Question

Why does closed-shell N₂ have a local spin, and where does the factor 3/8 come from?

I am trying to understand the local spins of Clark and Davidson. In a restricted Hartree–Fock (RHF) determinant for N₂ the spin density vanishes at every point, so I expected ⟨S_A²⟩ = 0 on each atom. Instead the local spin is supposed to be 3/8 times a bond order. How is this derived, and which bond order is meant? And if the local spin is proportional to a bond order, how can it grow when a bond is weakened towards a singlet diradical? I would like to see all the steps, and the numbers for N₂.

Answer

The spin density fixes the mean of a local spin component, whereas ⟨S_A²⟩ is a mean square, which can be positive when the mean is zero. The proportionality to the bond order is a property of closed-shell determinants. The diradical is a superposition of determinants and obeys a different relation. Both relations follow from the same operators.

1. Premises and definitions

There are N electrons, and spin is measured in units of ħ. The components s_x, s_y, s_z of the spin s of one electron are half the Pauli matrices. Thus [s_x, s_y] = i s_z, with its cyclic permutations, and the traces over the two spin states are

tr s_q = 0,   tr s_q² = 1/2   (q = x, y, z).

The spatial orbitals are expanded in a finite set of real orthonormal functions χ_μ, each assigned to one atom. If we start from linearly independent atomic orbitals with overlap matrix O, we obtain the χ_μ by Löwdin's transformation with the matrix O^(−1/2), and each χ_μ keeps the atom of its parent orbital.

The projector on atom A is p_A = Σ_(μ∈A) |χ_μ⟩⟨χ_μ|. It is Hermitian, does not act on spin, and satisfies

p_A p_B = δ_AB p_A,   Σ_A p_A = 1.   (1)

All local quantities below refer to this choice of projectors. The local spin and the local electron number are defined by

S_A = Σ_j p_A(j) s(j),   N_A = Σ_j p_A(j),   (2)

where j runs over the electrons. Both operators are symmetric in the electron labels, so they preserve the antisymmetry of a wavefunction. By (1), the S_A add up to the total spin S and the N_A add up to N.

2. The local spins are angular momenta

Operators of different electrons commute, so a commutator of two local spins reduces to a sum of one-electron commutators. For one electron, (1) gives

[p_A s_x, p_B s_y] = δ_AB p_A [s_x, s_y] = i δ_AB p_A s_z.

Summing over the electrons,

[S_Ax, S_By] = i δ_AB S_Az,   (3)

and cyclically. For A ≠ B all components commute, because p_A p_B = 0. Each S_A is therefore an angular momentum in its own right, and S_A² has eigenvalues s(s + 1), where the quantum number s is one of 0, 1/2, 1, and so on.

Now take any singlet, that is, a state annihilated by all three components of S. Summing (3) over A gives [S_x, S_By] = i S_Bz. The expectation value of the left side is zero, since S_x annihilates the state on whichever side it stands. The same holds for the other components, so

⟨S_B⟩ = 0 on every atom B.   (4)

Also Σ_B ⟨S_A·S_B⟩ = ⟨S_A·S⟩ = 0, which means

⟨S_A²⟩ = −Σ_(B≠A) ⟨S_A·S_B⟩.   (5)

In a singlet, then, the mean local spin vanishes, while its mean square is balanced by the correlations with the other atoms.

3. A product of one-electron operators in a determinant

Let Φ be a normalised Slater determinant, and let ρ be the one-electron projector on its occupied spin orbitals. Let F = Σ_j f(j) and G = Σ_j g(j) be Hermitian one-electron operators.

Acting with F on Φ replaces each occupied spin orbital φ_m in turn by fφ_m. Expand fφ_m in the occupied and empty spin orbitals. The component along φ_m gives back Φ. A component along another occupied spin orbital gives a determinant with two equal columns, which is zero. A component along an empty spin orbital φ_r gives the singly substituted determinant Φ(m→r). Hence

FΦ = Tr(ρf) Φ + Σ_m Σ_r f_rm Φ(m→r),   (6)

with f_rm = ⟨φ_r|f|φ_m⟩. The determinants on the right are orthonormal. The scalar product of FΦ with GΦ is therefore the product of the two traces plus Σ_m Σ_r f_mr g_rm. The sum over m supplies the projector ρ and the sum over r supplies 1 − ρ, so

⟨FG⟩ = Tr(ρf) Tr(ρg) + Tr[ρ f (1 − ρ) g].   (7)

4. The closed-shell determinant

Suppose that N/2 real orthonormal spatial orbitals are each doubly occupied, and call the projector on them Q. Then ρ is Q times the unit operator in spin space. With f = s_q, the trace in (6) vanishes and f has no matrix element between occupied and empty spin orbitals. Thus Φ is a singlet, and (4) and (5) apply to it.

The spin-summed density matrix is P = 2Q, and Q² = Q implies P² = 2P. Define

n_A = Tr(P p_A) = Σ_(μ∈A) P_μμ,

B_AB = Tr(P p_A P p_B) = Σ_(μ∈A) Σ_(ν∈B) (P_μν)².   (8)

Here n_A = ⟨N_A⟩ is the population of atom A. For A ≠ B, B_AB is the Wiberg bond index, and this is the bond order meant in the result. The same formula defines the one-centre quantity B_AA.

Put f = p_A s_q and g = p_B s_q in (7). Every trace factorises into a spatial trace and a spin trace. The first term vanishes because tr s_q = 0. The second carries the factor tr s_q² = 1/2. Adding the three components gives

⟨S_A·S_B⟩ = (3/2) T_AB,   T_AB = Tr[Q p_A (1 − Q) p_B].   (9)

Multiply out the bracket, use (1), and insert Q = P/2:

T_AB = δ_AB Tr(Q p_A) − Tr(Q p_A Q p_B) = (1/2) δ_AB n_A − (1/4) B_AB.

Therefore

⟨S_A·S_B⟩ = (3/4) δ_AB n_A − (3/8) B_AB.   (10)

For two different atoms this is the first result:

⟨S_A·S_B⟩ = −(3/8) B_AB   (A ≠ B).   (11)

The factor 3/8 is the product of 3 for the spin components, 1/2 for the spin trace, and 1/4 for replacing Q by P/2 twice. Since B_AB is a sum of squares, the spin correlation between different atoms in a closed-shell determinant is negative or zero.

For A = B we need a sum rule. From Σ_B p_B = 1 and P² = 2P,

Σ_B B_AB = Tr(P p_A P) = Tr(P² p_A) = 2n_A,   (12)

where the sum includes B = A. Equation (10) gives ⟨S_A²⟩ = (3/8)(2n_A − B_AA), and (12) turns this into the second result:

⟨S_A²⟩ = (3/8) Σ_(B≠A) B_AB.   (13)

The sum now runs over the other atoms. Equations (11) and (13) together satisfy the singlet condition (5). Their premises are the projectors (1) and double occupation in a single determinant. No energy was minimised, so they hold for the RHF determinant as for any other closed-shell one.

5. What this local spin measures

Apply (7) to the electron numbers, with f = p_A and g = p_B. The first term is n_A n_B, and the spin trace in the second is now 2. Thus ⟨N_A N_B⟩ − n_A n_B = 2T_AB. For A = B the left side is the variance of N_A, and comparison with (9) gives

⟨S_A²⟩ = (3/4) Var(N_A).   (14)

In a closed-shell determinant an atom has a local spin if, and to the extent that, its electron number fluctuates.

To see why, rotate the occupied orbitals ψ_k among themselves until the symmetric matrix ⟨ψ_k|p_A|ψ_l⟩ is diagonal. This leaves Q and Φ unchanged. The eigenvalues λ_k lie between 0 and 1, because p_A is a projector. We have Tr(Q p_A) = Σ_k λ_k and Tr(Q p_A Q p_A) = Σ_k λ_k², so (9) becomes

⟨S_A²⟩ = (3/4) Σ_k 2λ_k(1 − λ_k).   (15)

Each rotated orbital has the form √λ_k a_k + √(1 − λ_k) b_k, with a_k on A and b_k on the other atoms. The parts belonging to different k are orthogonal, since the matrix of p_A is diagonal.

The pair in orbital k has both electrons on A with probability λ_k², and neither with probability (1 − λ_k)². In both cases it gives A no spin, because two electrons in one orbital form a singlet. With the remaining probability 2λ_k(1 − λ_k) it puts one electron on A, whose squared spin is 3/4. Equation (15) is the sum of these contributions. A pair confined to one atom contributes zero, and an equally shared pair contributes (3/4)(1/2) = 3/8.

6. The two-orbital singlet

Now go beyond one determinant. Take two electrons and two orthonormal orbitals, a on atom A and b on atom B. The model is the two-site Hubbard Hamiltonian. Its one-electron part h acts as ha = −tb and hb = −ta, with t > 0, and an energy U ≥ 0 is added when both electrons occupy the same orbital.

A singlet has a symmetric spatial function, and there are three of these:

C = [a(1)b(2) + b(1)a(2)]/√2,

I₊ = [a(1)a(2) + b(1)b(2)]/√2,

I₋ = [a(1)a(2) − b(1)b(2)]/√2.

C is covalent and the other two are ionic. Applying h(1) + h(2) and the repulsion term gives

HC = −2t I₊,   HI₊ = −2t C + U I₊,   HI₋ = U I₋.

The antisymmetric spatial function, which belongs to the triplet, has energy zero. For the normalised combination Ψ = C cos θ + I₊ sin θ the energy is

E(θ) = U sin²θ − 4t sin θ cos θ = U/2 − (U cos 2θ + 4t sin 2θ)/2.

This is least when the unit vector (cos 2θ, sin 2θ) is parallel to (U, 4t). With Δ = √(U² + 16t²),

cos 2θ = U/Δ,   sin 2θ = 4t/Δ,   E = (U − Δ)/2.   (16)

Since E is negative, this state lies below both I₋ and the triplet, and it is the ground state.

In C, atom A holds one electron, so S_A² has the eigenvalue 3/4. In I₊, atom A is empty or holds a singlet pair, so the eigenvalue is 0. Therefore ⟨S_A²⟩ = (3/4)cos²θ = (3/8)(1 + cos 2θ), that is,

⟨S_A²⟩ = (3/8)[1 + U/√(U² + 16t²)],   (17)

and ⟨S_A·S_B⟩ = −⟨S_A²⟩ by (5).

The derivative of U/Δ with respect to U is 16t²/Δ³, which is positive, so the local spin rises monotonically with U/t. At U = 0 we have θ = π/4. The state is then the determinant with (a + b)/√2 doubly occupied, and (17) gives 3/8. As U/t → ∞, θ tends to zero. The state becomes the singlet diradical C, with one electron on each atom, and (17) tends to 3/4.

To compare with the bond order, write Ψ = Σ K_μν χ_μ(1)χ_ν(2). The coefficients are K_aa = K_bb = (sin θ)/√2 and K_ab = K_ba = (cos θ)/√2. The spin-summed density matrix is P = 2KKᵀ, so P_aa = P_bb = 1 and P_ab = sin 2θ. Definition (8) then gives

B_AB = 16t²/(U² + 16t²),

and (17) can be written as

⟨S_A²⟩ = (3/8)[1 + √(1 − B_AB)].   (18)

This answers the question about the diradical. As U/t grows, B_AB falls from 1 towards 0 while the local spin rises. Equation (18) agrees with (13) at B_AB = 1, where the state is a closed-shell determinant, and exceeds (3/8)B_AB for every U > 0. The repulsion removes ionic weight, and the ionic terms are the ones that carry no local spin.

The ratio U/t, the only parameter on which the ground state depends, is varied in the figure, which compares the local spin (17) with the value (3/8)B_AB that the closed-shell formula (13) would give for the bond order of the same state. The two curves meet at 3/8 for U = 0 and separate as soon as the repulsion is switched on. The local spin rises towards the diradical limit 3/4, while (3/8)B_AB falls towards zero.

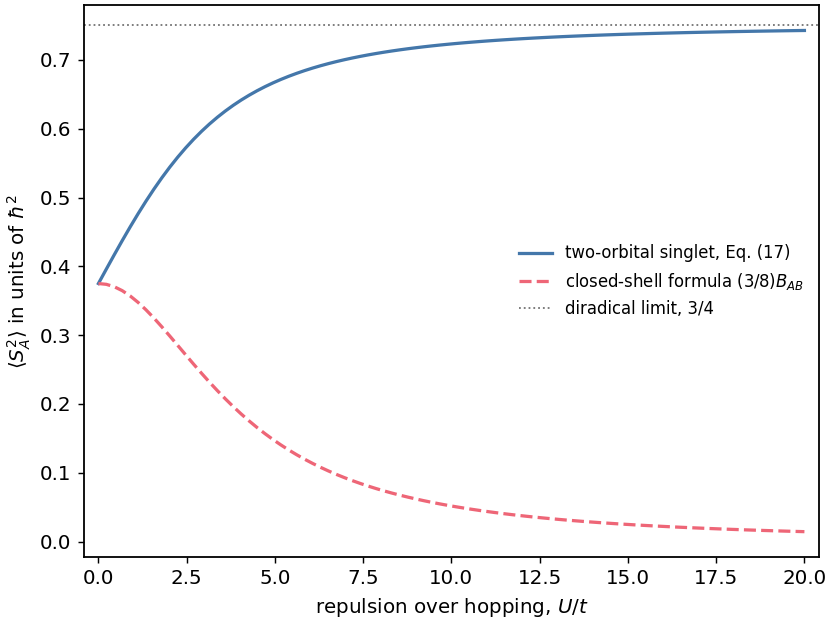

7. Numerical illustration: N₂ at the RHF level

Take as the model a minimal basis of 1s, 2s, 2p_x, 2p_y and 2p_z on each nucleus, with z along the bond. Assume that the 14 electrons doubly occupy symmetry-adapted orbitals in the configuration

(1σg)² (1σu)² (2σg)² (2σu)² (3σg)² (1πu)⁴.

Choose each function on B as the mirror image of its partner on A in the plane that bisects the bond. The symmetry operations act on the basis by orthogonal matrices that commute with O, and hence with O^(−1/2). The Löwdin functions therefore transform like their parents.

Form the even and odd combinations (χ_μA ± χ_μB)/√2. For the three σ functions, the even combinations are σg and the odd ones σu. For the two π functions, the even combinations are πu and the odd ones πg. Let Q₊ and Q₋ be the matrices of Q in the even and odd sets. Transforming back to the atoms, the blocks of P = 2Q are

P^AA = P^BB = Q₊ + Q₋,   P^AB = Q₊ − Q₋.   (19)

In the π space the even combinations are full and the odd ones empty. So Q₊ = 1 and Q₋ = 0, and both P^AA and P^AB are the 2 × 2 unit matrix.

In the σ space all three even combinations are full, so Q₊ = 1. Two of the three odd ones are full, so Q₋ = 1 − vvᵀ, where the unit vector v holds the coefficients of the empty σu orbital. This vector is all that the RHF equations have left to determine. By (19), the σ blocks are

P^AA = 2·1 − vvᵀ,   P^AB = vvᵀ.

The sum of the squared entries of vvᵀ is (vᵀv)² = 1. Adding the two π contributions,

B_AB = (vᵀv)² + 2 = 3.   (20)

The vector v has dropped out. Within this basis and configuration, (20) holds for the self-consistent v at any bond length.

For a concrete density matrix, take the assumed model coefficients v = (0, 0.6, 0.8) on (1s, 2s, 2p_z). The individual σ entries below belong to this assumption, whereas the sum of their squares does not depend on it. The nonzero entries of P^AB are:

2s with 2s: entry 0.36, contributing 0.1296 to B_AB.

2s with 2p_z, and 2p_z with 2s: entries 0.48 each, contributing 0.4608 together.

2p_z with 2p_z: entry 0.64, contributing 0.4096.

2p_x with 2p_x, and 2p_y with 2p_y: entries 1 each, contributing 2 together.

The σ part adds up to 1.0000, and B_AB = 3.0000. The one-centre block gives n_A = 7.000 and B_AA = 11.000, in agreement with the sum rule (12). Equations (11), (13) and (14) then give

⟨S_A·S_B⟩ = -1.125,

⟨S_A²⟩ = ⟨S_B²⟩ = 1.125,

Var(N_A) = 1.500.

The total ⟨S²⟩ = ⟨S_A²⟩ + ⟨S_B²⟩ + 2⟨S_A·S_B⟩ is zero, as it must be for a singlet.

The value of ⟨S_A²⟩ is an average over several local spin quantum numbers, whose weights we can find. Along the two σ directions orthogonal to v, both the even and the odd combinations are occupied. They can be recombined into two full orbitals on A (λ = 1) and two on B (λ = 0). The remaining three occupied orbitals, one σ and two π, have λ = 1/2.

Each of these three shared pairs independently puts a single electron on A with probability 1/2. The number of singly occupied orbitals on A is thus 0, 1, 2 or 3, with probabilities 1/8, 3/8, 3/8 and 1/8. These cases add without interference, because S_A² does not change orbital occupations.

Each such electron forms a singlet with a partner on B, so all spin states of the single electrons on A are equally probable. Two electrons have one singlet state and three triplet states. Three electrons have four doublet states and four quartet states. The weights w(s) of the local spin quantum number are therefore

w(0) = 1/8 + (3/8)(1/4) = 0.21875,

w(1/2) = 3/8 + (1/8)(1/2) = 0.43750,

w(1) = (3/8)(3/4) = 0.28125,

w(3/2) = (1/8)(1/2) = 0.06250.

Their mean of s(s + 1) is

(3/4) w(1/2) + 2 w(1) + (15/4) w(3/2) = 1.125,

which reproduces (13). In this RHF model of N₂ each atom has zero mean spin, and each of the three shared pairs contributes 3/8 to its mean square spin.